# Critical wall shear rate for rolling an adhered abrasive

A spherical abrasive particle is held on a wafer by adhesion while a cleaning liquid is sheared over it. The flow pushes the particle downstream and also twists it forward. The contact resists with a moment that has an upper limit. Equating the two moments gives the wall shear rate at which rolling starts.

## 1. Premises and conventions

**Geometry.** A smooth sphere of radius $R$ rests on a flat wall, the plane $z=0$. The contact is a disc of radius $a\ll R$ centred on the origin. The $x$ axis points downstream, the $z$ axis points into the liquid, and $x,y,z$ are right-handed. A positive moment about $y$ therefore carries the top of the sphere downstream, which is the sense of forward rolling.

**Flow.** Far from the sphere the liquid moves with velocity

$$\mathbf u_\infty=(\dot\gamma z,\,0,\,0),$$

where $\dot\gamma$ is the wall shear rate. The liquid is Newtonian with viscosity $\eta$, incompressible, steady and free of slip on both solids. Inertia is omitted, which requires a small Reynolds number $\mathrm{Re}=\rho\dot\gamma R^2/\eta$, where $\rho$ is the liquid density. Pressure is counted from its ambient value. In the flow problem the contact disc is treated as a point.

**Contact.** The attraction between sphere and wall has the resultant $F_a$, directed towards the wall along the axis of the contact disc. The reaction of the wall is a pressure that can push but cannot pull. It may redistribute itself over the disc, whose radius stays $a$. Friction prevents sliding; section 6 derives the friction coefficient this needs. No other force acts on the sphere.

**Threshold.** The critical shear rate $\dot\gamma_c$ is the value above which these forces have no static equilibrium in moments.

## 2. How the flow loads scale

The velocity $\mathbf u$ and pressure $p$ obey the Stokes equations

$$\eta\nabla^2\mathbf u=\nabla p,\qquad \nabla\cdot\mathbf u=0 .$$

Measure lengths in $R$, velocities in $\dot\gamma R$ and pressures in $\eta\dot\gamma$. All three parameters then drop out of the equations and of the boundary conditions. What remains is one fixed problem: a unit sphere touching a plane in a flow of unit shear rate. The traction on the sphere is thus $\eta\dot\gamma$ times a fixed function of position on its surface.

Integrating the traction over an area proportional to $R^2$ gives the drag $F$. The torque $T$ about the centre contains one more length. Hence

$$F=c_F\,\eta\dot\gamma R^2,\qquad T=c_T\,\eta\dot\gamma R^3,$$

with pure numbers $c_F$ and $c_T$.

### The flow exerts no lift

Linearity and symmetry fix the normal force $F_z$. Reversing the flow, $\dot\gamma\to-\dot\gamma$, reverses every traction, so $F_z$ changes sign. A reflection $x\to-x$ also reverses the flow, but it leaves the $z$ component of a force unchanged. Both operations lead to the same flow problem, so $F_z=-F_z$ and

$$F_z=0 .$$

The reflection $y\to-y$ leaves the flow unchanged. It reverses $F_y$ and the moments about $x$ and $z$, so these vanish as well. The drag along $x$ and the moment about $y$ remain.

## 3. The moment about the contact

### A reference without the wall

Two familiar loads serve as scales for $c_F$ and $c_T$. Consider a sphere held fixed in the same linear flow with no wall present. The liquid velocity at its centre is $\mathbf U=(\dot\gamma R,0,0)$. The ambient angular velocity is

$$\boldsymbol\Omega=\tfrac{1}{2}\nabla\times\mathbf u_\infty=(0,\dot\gamma/2,0),$$

and the strain rate tensor $\mathsf E$ has the nonzero entries $E_{xz}=E_{zx}=\dot\gamma/2$. The Stokes solution for a rigid sphere in an unbounded linear flow gives the traction

$$\mathbf t=\frac{3\eta}{2R}\mathbf U+3\eta\,\boldsymbol\Omega\times\mathbf n+5\eta\,\mathsf E\cdot\mathbf n,$$

where $\mathbf n$ is the outward unit normal. Inserting the three fields gives

$$t_x=\eta\dot\gamma\left(\tfrac{3}{2}+4n_z\right),\qquad t_z=\eta\dot\gamma\,n_x .$$

Over the unit sphere the averages of $n_x$, $n_z$ and $n_xn_z$ vanish, while $n_x^2$ and $n_z^2$ each average to $1/3$. The drag is therefore

$$F^{(0)}=4\pi R^2\cdot\tfrac{3}{2}\,\eta\dot\gamma=6\pi\eta\dot\gamma R^2 .$$

The moment about the lowest point of the sphere uses $x=Rn_x$ and $z=R(1+n_z)$:

$$M^{(0)}=\oint(z t_x-x t_z)\,dS
=4\pi\eta\dot\gamma R^3\left(\tfrac{3}{2}+\tfrac{4}{3}-\tfrac{1}{3}\right)=10\pi\eta\dot\gamma R^3 .$$

Of this, $RF^{(0)}=6\pi\eta\dot\gamma R^3$ is drag acting at the height of the centre. The remaining $4\pi\eta\dot\gamma R^3$ is the torque about the centre. Both have the sign of forward rolling.

### The touching sphere

The wall changes each load by a numerical factor:

$$c_F=6\pi k_F,\qquad c_T=4\pi k_T .$$

O'Neill's solution of the Stokes equations for a fixed sphere touching a plane in linear shear is taken as a premise. To three figures it gives $k_F=$ 1.70 and $k_T=$ 0.944. Thus

$$c_F=32.0,\qquad c_T=11.9.$$

The total moment about the contact is the drag times its lever arm $R$, plus the torque about the centre:

$$M=RF+T=C\,\eta\dot\gamma R^3,\qquad C=6\pi k_F+4\pi k_T=43.9.$$

This is 1.40 times the moment on the reference sphere without a wall.

### Moving the axis to the edge

A sphere that starts to roll pivots about the downstream edge of its contact disc. Take the axis parallel to $y$ through $x=a$, $z=0$. The flow moment about it is

$$M_{\rm edge}=\oint\left[z t_x-(x-a)t_z\right]dS=M+aF_z=M,$$

because the lift is zero. The same value of $M$ can therefore be used about the centre of the disc or about its edge.

## 4. The largest moment the contact can resist

Let $q(x,y)\ge0$ be the pressure with which the wall supports the sphere. Since $F_z=0$, equilibrium along $z$ requires

$$\int q\,dA=F_a .$$

Now take moments about the $y$ axis through the centre of the disc. The attraction passes through this axis and has no moment about it. Friction lies in the plane $z=0$, which contains the axis, so its moment also vanishes. An upward force $q\,dA$ at position $x$ has the moment $-xq\,dA$. Equilibrium thus requires

$$M=\int xq\,dA .$$

Every point of the disc satisfies $x\le a$, and $q$ is nowhere negative. Therefore

$$M\le a\int q\,dA=F_a a .$$

To see that this bound can be approached, consider the pressures

$$q_n(x,y)=N_n\left(1+\frac{x}{a}\right)^n,\qquad n\ge0,$$

where $N_n$ is set so that the total force is $F_a$. At position $x$ the disc has the width $2\sqrt{a^2-x^2}$. With $s=(1+x/a)/2$, the force is distributed over $0\le s\le1$ with a weight proportional to

$$s^{\,n+1/2}(1-s)^{1/2}.$$

This is a beta distribution with parameters $n+3/2$ and $3/2$, whose mean is $\langle s\rangle=(n+3/2)/(n+3)$. The mean position of the reaction is

$$\langle x\rangle=a\left(2\langle s\rangle-1\right)=a\,\frac{n}{n+3}.$$

As $n$ grows, the reaction moves towards the downstream edge and its moment tends to $F_a a$. Any moment with $0\le M<F_a a$ is balanced by choosing $n$ such that $n/(n+3)=M/(F_a a)$. Above $F_a a$ no admissible pressure can balance the flow. The limiting moment of the contact is therefore $F_a a$.

## 5. The critical shear rate

Set the flow moment equal to this limit:

$$C\eta\dot\gamma_c R^3=F_a a .$$

Division by $C\eta R^3$ gives

$$\boxed{\dot\gamma_c=\frac{F_a a}{C\,\eta R^3}},\qquad C=43.9.$$

The wall shear stress at the threshold is

$$\tau_c=\eta\dot\gamma_c=\frac{F_a a}{CR^3}.$$

If $F_a$ and $a$ are held fixed, a more viscous liquid lowers the required shear rate but leaves the required shear stress unchanged.

## 6. Why friction must be large enough

Suppose the contact can carry a tangential force up to $\mu F_a$, where $\mu$ is the coefficient of static friction. Sliding would start when $c_F\eta\dot\gamma R^2=\mu F_a$, that is, at

$$\dot\gamma_s=\frac{\mu F_a}{c_F\,\eta R^2}.$$

Its relation to the rolling threshold is

$$\frac{\dot\gamma_c}{\dot\gamma_s}=\frac{c_F}{C}\,\frac{a}{\mu R}.$$

Rolling comes first if this ratio is below one:

$$\mu>\frac{c_F}{C}\,\frac aR .$$

The small ratio $a/R$ appears because adhesion resists rolling with the lever arm $a$, while the drag acts with the lever arm $R$.

## 7. Adhesion force and contact radius

The boxed result holds for any $F_a$ and $a$ that meet the premises. To obtain its dependence on size, both must be expressed through $R$. This section uses the Derjaguin–Muller–Toporov picture: the attraction keeps the value it has for an undeformed sphere, and the contact deforms elastically as if pressed by a load of that size.

### Attraction

Let $\sigma(h)$ be the attraction per unit area between parallel faces of the two solids in the liquid, separated by a gap $h$. The work of adhesion per unit area, from the contact gap $h_0$ to large separation, is

$$w=\int_{h_0}^{\infty}\sigma(h)\,dh .$$

Assume that $\sigma$ acts over a range much shorter than $R$. The part of the sphere that matters then lies near the axis, where at radial distance $r$ the gap is

$$h=h_0+\frac{r^2}{2R},\qquad r\,dr=R\,dh .$$

Adding the attraction over rings gives

$$F_a=\int_0^\infty\sigma(h)\,2\pi r\,dr=2\pi R\int_{h_0}^{\infty}\sigma(h)\,dh=2\pi Rw .$$

For a fixed work of adhesion, $F_a$ is proportional to $R$.

### Elastic contact

Both solids are treated as isotropic elastic half-spaces without friction in this part of the calculation. Write $E_i'=E_i/(1-\nu_i^2)$ for solid $i$, where $E_i$ is Young's modulus and $\nu_i$ is Poisson's ratio. Try the Hertz pressure

$$q(r)=q_0\sqrt{1-\frac{r^2}{a^2}} .$$

By Boussinesq's solution, a normal point force $P$ displaces the surface at distance $s$ by $P/(\pi E_i's)$. Use polar coordinates around the field point at radius $r$. The area element $s\,ds\,d\phi$ cancels the factor $1/s$, so the displacement is an integral of pressure along chords through the field point:

$$u_i(r)=\frac{q_0}{\pi E_i'a}\int_0^\pi d\phi\int_{\rm chord}\sqrt{a^2-r^2\sin^2\phi-(s+r\cos\phi)^2}\;ds .$$

Here $s$ takes both signs along each chord. The inner integral is the area of a half-disc with squared radius $a^2-r^2\sin^2\phi$. Hence

$$u_i(r)=\frac{q_0}{\pi E_i'a}\int_0^\pi\frac{\pi}{2}\left(a^2-r^2\sin^2\phi\right)d\phi
=\frac{\pi q_0}{4E_i'a}\left(2a^2-r^2\right).$$

The two displacements add. With

$$\frac1{E^*}=\frac1{E_1'}+\frac1{E_2'},$$

the surfaces meet throughout the disc if

$$\frac{\pi q_0}{4E^*a}(2a^2-r^2)=\delta-\frac{r^2}{2R},$$

where $\delta$ is the approach of the two solids. Comparing the terms in $r^2$, and then the constants, gives

$$q_0=\frac{2E^*a}{\pi R},\qquad \delta=\frac{a^2}{R}.$$

The pressure must add up to the attraction:

$$F_a=\int_0^a q(r)\,2\pi r\,dr=\frac{2\pi}{3}a^2q_0=\frac{4E^*a^3}{3R}.$$

Solving for the contact radius and inserting $F_a=2\pi Rw$ gives

$$a^3=\frac{3RF_a}{4E^*}=\frac{3\pi wR^2}{2E^*}.$$

Thus $a$ is proportional to $R^{2/3}$ when $w$ and $E^*$ are fixed.

## 8. Dependence on particle size

Insert both adhesion results into the threshold:

$$\dot\gamma_c=\frac{2\pi Rw}{C\eta R^3}\left(\frac{3\pi wR^2}{2E^*}\right)^{1/3}
=\frac{2\pi w}{C\eta R}\left(\frac{3\pi w}{2E^*R}\right)^{1/3}.$$

The powers $R$, $R^{2/3}$ and $R^{-3}$ combine to $R^{-4/3}$. At fixed $w$, $E^*$ and $\eta$,

$$\boxed{\dot\gamma_c\propto R^{-4/3}} .$$

Halving the particle diameter raises the required shear rate by the factor $2^{4/3}=$ 2.52. The flow moment falls as $R^3$, while the resisting moment falls as $R^{5/3}$, so the smaller particle is harder to roll.

The same formula shows that $\dot\gamma_c\propto w^{4/3}$ and $\dot\gamma_c\propto(E^*)^{-1/3}$. Doubling the work of adhesion therefore has the same effect as halving the diameter. A stiffer contact rolls at a lower shear rate because its contact disc is smaller.

## 9. Numerical illustration: an alumina sphere on tungsten

Take an alumina sphere with a diameter of 1000 nm on a bare, polycrystalline tungsten surface with randomly oriented grains. The room-temperature elastic constants of tungsten are $C_{11}=$ 522.39 GPa, $C_{12}=$ 204.37 GPa and $C_{44}=$ 160.58 GPa (compiled values, Blaschke).

The bulk modulus $\kappa$ and the Voigt average $G_V$ of the shear modulus, which assumes equal strain in all grains, are

$$\kappa=\frac{C_{11}+2C_{12}}{3}=310\ \text{GPa},\qquad
G_V=\frac{C_{11}-C_{12}+3C_{44}}{5}=160\ \text{GPa}.$$

The Reuss average, which assumes equal stress, is

$$G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

It lies below $G_V$ by the relative amount 2.3 × 10⁻⁵. The Voigt value is used here. From $E=9\kappa G_V/(3\kappa+G_V)$ and $\nu=(3\kappa-2G_V)/[2(3\kappa+G_V)]$ it follows that

$$E_1'=\frac{E}{1-\nu^2}=\frac{4G_V(3\kappa+G_V)}{3\kappa+4G_V}=444\ \text{GPa}.$$

The remaining inputs are assumed model parameters:

- The sphere has $E_2'=$ 400 GPa.
- The work of adhesion in the liquid is $w=$ 0.01 J/m².
- The liquid has viscosity $\eta=$ 0.001 Pa s and density $\rho=$ 1000 kg/m³.

The combined modulus is $E^*=$ 211 GPa. The formulas derived above then give:

| Quantity | Formula | Value |
|---|---|---|
| Sphere radius | $R$ | 500 nm |
| Attraction | $F_a=2\pi Rw$ | 3.14 × 10⁻⁸ N |
| Contact radius | $a=(3RF_a/4E^*)^{1/3}$ | 3.83 nm |
| Limiting moment | $F_a a$ | 1.20 × 10⁻¹⁶ N m |
| Critical shear rate | $\dot\gamma_c=F_a a/(C\eta R^3)$ | 2.19 × 10⁴ s⁻¹ |
| Critical wall shear stress | $\tau_c=\eta\dot\gamma_c$ | 21.9 Pa |

Three ratios check the premises at this threshold. The Reynolds number is 0.00547, and the contact ratio $a/R$ is 0.00765; both are below one hundredth. Rolling precedes sliding if the friction coefficient exceeds 0.00558.

For this model of an alumina sphere on tungsten, rolling therefore starts at a wall shear rate of 2.19 × 10⁴ s⁻¹. The value rests on the assumed adhesion, sphere stiffness and liquid properties.

The plot below shows $\dot\gamma_c$ against the particle diameter for three values of the work of adhesion, with $E^*=$ 211 GPa and $\eta=$ 0.001 Pa s held fixed. On the logarithmic axes the curves are parallel straight lines of slope $-4/3$, so smaller particles need a higher shear rate. Each doubling of $w$ raises the line by the same factor as halving the diameter.

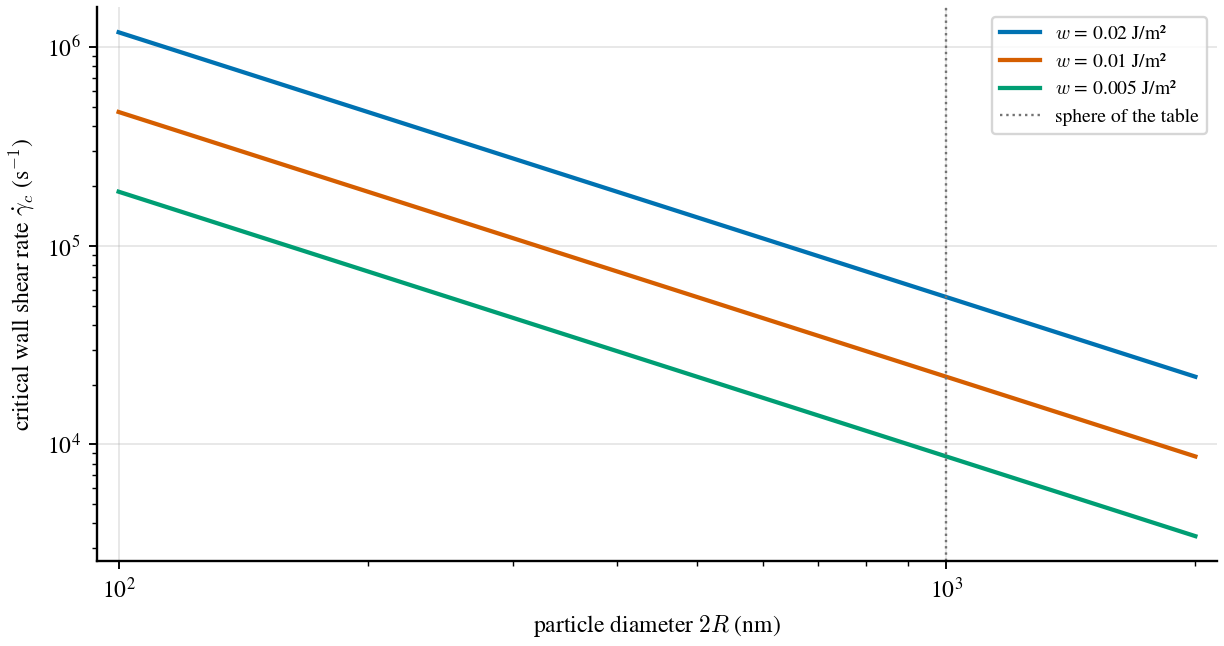

